QUESTION

Do TE slab modes have a higher effective index than TM modes of the same order?

I have a slab of amorphous titanium dioxide on silica, with air above it, and light of vacuum wavelength 850 nm. Take every layer as uniform, isotropic, lossless and nonmagnetic, with a core index above both cladding indices. If TE_m and TM_m are both guided, does n_eff(TE_m) > n_eff(TM_m) follow from Maxwell's equations? And what does it give for my slab?

ANSWER

Yes, for every order m, under the premises you list. The proof compares the two mode conditions at the same effective index. Here it is as five problems, each with its solution.

Conventions. The core fills 0 < x < d and has index n₁. The substrate (x < 0) has index n₂, the cover (x > d) has index n₃, and all indices are real and positive. Light travels along z, nothing depends on y, and the fields vary as exp(iβz − iωt). With the vacuum wavelength λ, k₀ = 2π/λ = ω/c, and the effective index is N = β/k₀ > 0. A TE mode has its electric field along y; a TM mode has its magnetic field along y. A guided mode decays exponentially into both claddings, so N > n₂ and N > n₃.

PROBLEM 1. Put both polarisations into one equation with one pair of boundary conditions, and show that a guided mode has N < n₁.

Solution. Write ψ = E_y for TE and ψ = H_y for TM. The z components of ∇×E = iωμ₀H and ∇×H = −iωε₀n²E read

TE: ψ′ = iωμ₀ H_z
TM: ψ′ = −iωε₀n² E_z

where the prime means d/dx. Tangential E and H are continuous at an interface. Hence ψ and ψ′/p are continuous, with

p = 1 for TE, p = n² for TM.

Inside each layer the wave equation gives

ψ″ = k₀²(N² − n²)ψ.

Divide this by p, multiply by ψ (taken real) and integrate over all x. Integration by parts leaves no boundary terms, because ψ and ψ′/p are continuous and ψ decays on both sides:

−∫ (ψ′)²/p dx = k₀² ∫ (N² − n²) ψ²/p dx.

The left side is negative, so N < n somewhere. Both claddings have N > n, so that place is the core, and N < n₁.

PROBLEM 2. Derive the mode condition and show that its integer m counts the zeros of ψ in the core.

Solution. Define the positive numbers

q = √(n₁² − N²), g₂ = √(N² − n₂²), g₃ = √(N² − n₃²).

In the core take ψ = cos(k₀qx − φ₂). In the substrate ψ ∝ exp(k₀g₂x), and in the cover ψ ∝ exp(−k₀g₃(x − d)).

At x = 0, continuity of ψ and ψ′/p requires

tan φ₂ = r₂g₂/q, with r₂ = p₁/p₂.

At x = d it requires

tan(k₀qd − φ₂) = r₃g₃/q, with r₃ = p₁/p₃.

Choose φ₂ = arctan(r₂g₂/q) and φ₃ = arctan(r₃g₃/q), both between 0 and π/2. The second condition becomes

k₀qd = mπ + φ₂ + φ₃.

The left side is positive and φ₂ + φ₃ < π, so m = 0, 1, 2, …

Across the core the argument of the cosine runs from −φ₂ to mπ + φ₃. It passes π/2, 3π/2, …, (m − ½)π, which are m zeros. So m is the order of the mode in both polarisations.

PROBLEM 3. When does a mode of order m exist, and can there be two of the same order and polarisation?

Solution. Collect the terms that depend on N:

G(N) = k₀qd − φ₂ − φ₃.

A mode of order m is a solution of G(N) = mπ between n_max, the larger of n₂ and n₃, and n₁.

As N grows, q falls while g₂ and g₃ rise. The first term of G therefore falls and both arctangents rise, so G decreases strictly. As N → n₁, q → 0 and both arctangents tend to π/2, so G → −π.

Since G is continuous, it takes the value mπ in this interval if and only if

G(n_max) > mπ,

and then it does so once. Each order has at most one TE mode and at most one TM mode.

PROBLEM 4. Prove the ordering.

Solution. The two polarisations differ in G through r₂ and r₃ alone:

TE: r₂ = r₃ = 1
TM: r₂ = n₁²/n₂² > 1, r₃ = n₁²/n₃² > 1.

At any N between n_max and n₁, the larger factors make both TM arctangents larger. Therefore

G_TE(N) > G_TM(N).

Let TM_m be guided with effective index N_TM. Then

G_TE(N_TM) > G_TM(N_TM) = mπ.

So at N_TM the TE function is still above mπ. It decreases towards −π as N → n₁, so it reaches mπ at some larger N. That point is the TE_m mode:

n_eff(TE_m) > n_eff(TM_m).

The argument also shows that TE_m is guided whenever TM_m is.

Neighbouring orders can be compared as well. For TM_m, k₀qd = mπ + φ₂ + φ₃ < (m + 1)π. For TE_(m+1), k₀qd > (m + 1)π. A smaller q means a larger N, so if both modes are guided, n_eff(TM_m) > n_eff(TE_(m+1)). The guided modes therefore alternate in descending effective index:

TE₀ > TM₀ > TE₁ > TM₁ > …

PROBLEM 5. Apply this to a model of the titanium dioxide slab at 850 nm. Take a thickness d = 400 nm and assumed indices n₁ = 2.4 for the core, n₂ = 1.45 for the silica and n₃ = 1 for the air. Find the guided modes, and the thicknesses for which TE₁ is guided but TM₁ is not.

Solution. Here n_max = n₂. At N = n₂ we have g₂ = 0, so φ₂ = 0. The existence condition of Problem 3 becomes d > d_m, with the cutoff thickness

d_m = [mπ + arctan(r₃ √(n₂² − n₃²)/s)] / (k₀s), s = √(n₁² − n₂²).

This gives

TE₁: d_m = 258 nm
TM₁: d_m = 312 nm
TE₂: d_m = 480 nm

The slab is thicker than the first two values and thinner than the third. Since d_m grows with m, orders 0 and 1 are guided in both polarisations. No TE mode of order 2 or higher is guided, and by Problem 4 no such TM mode is either.

Solving G(N) = mπ numerically for the four modes gives

m = 0: N_TE = 2.2654, N_TM = 2.1984, difference 0.0670
m = 1: N_TE = 1.8389, N_TM = 1.6035, difference 0.2354

TE lies above TM in each order, and TM₀ lies above TE₁, as Problem 4 requires. In this model the splitting is larger for order 1 than for order 0.

The step that fixes the sign can be checked directly. At the TM₀ effective index, G_TE = 0.690, which is above 0. At the TM₁ effective index, G_TE = 4.30, which is above π. Both TE solutions must therefore lie at larger N.

N varies between n₂ and n₁ in the plot of G_TE and G_TM, with λ = 850 nm, d = 400 nm, n₁ = 2.4, n₂ = 1.45 and n₃ = 1 held fixed. The guided modes are the crossings with the horizontal lines at 0 and π. Both curves fall and the TE curve lies above the TM curve, so it meets each line at a larger N.

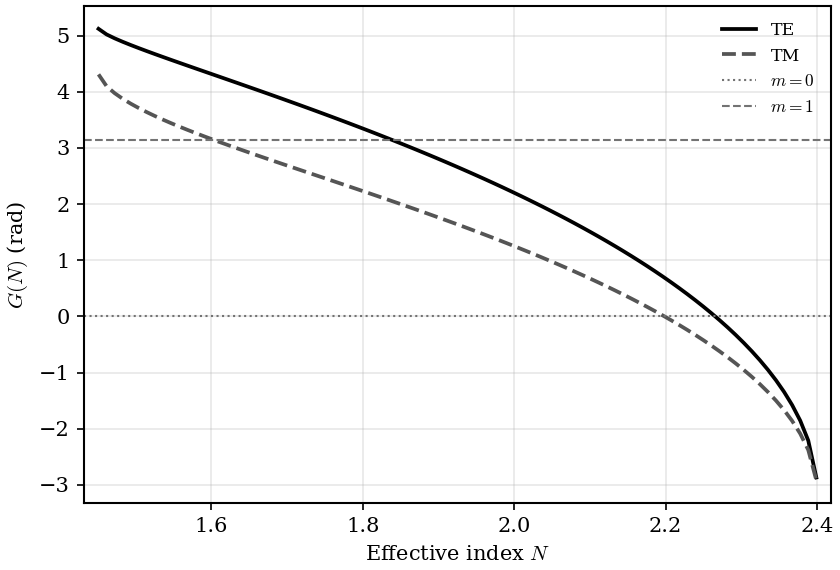

For thicknesses above 258 nm and up to 312 nm, TE₁ is guided and TM₁ is not. There is then no order-1 pair to compare, which is why the statement asks that both modes be guided.

These numbers belong to the model with the assumed indices. The ordering itself needs no particular values: it follows for any thickness and wavelength at which both modes are guided, given uniform, isotropic, lossless, nonmagnetic layers with n₁ > n₂ and n₁ > n₃.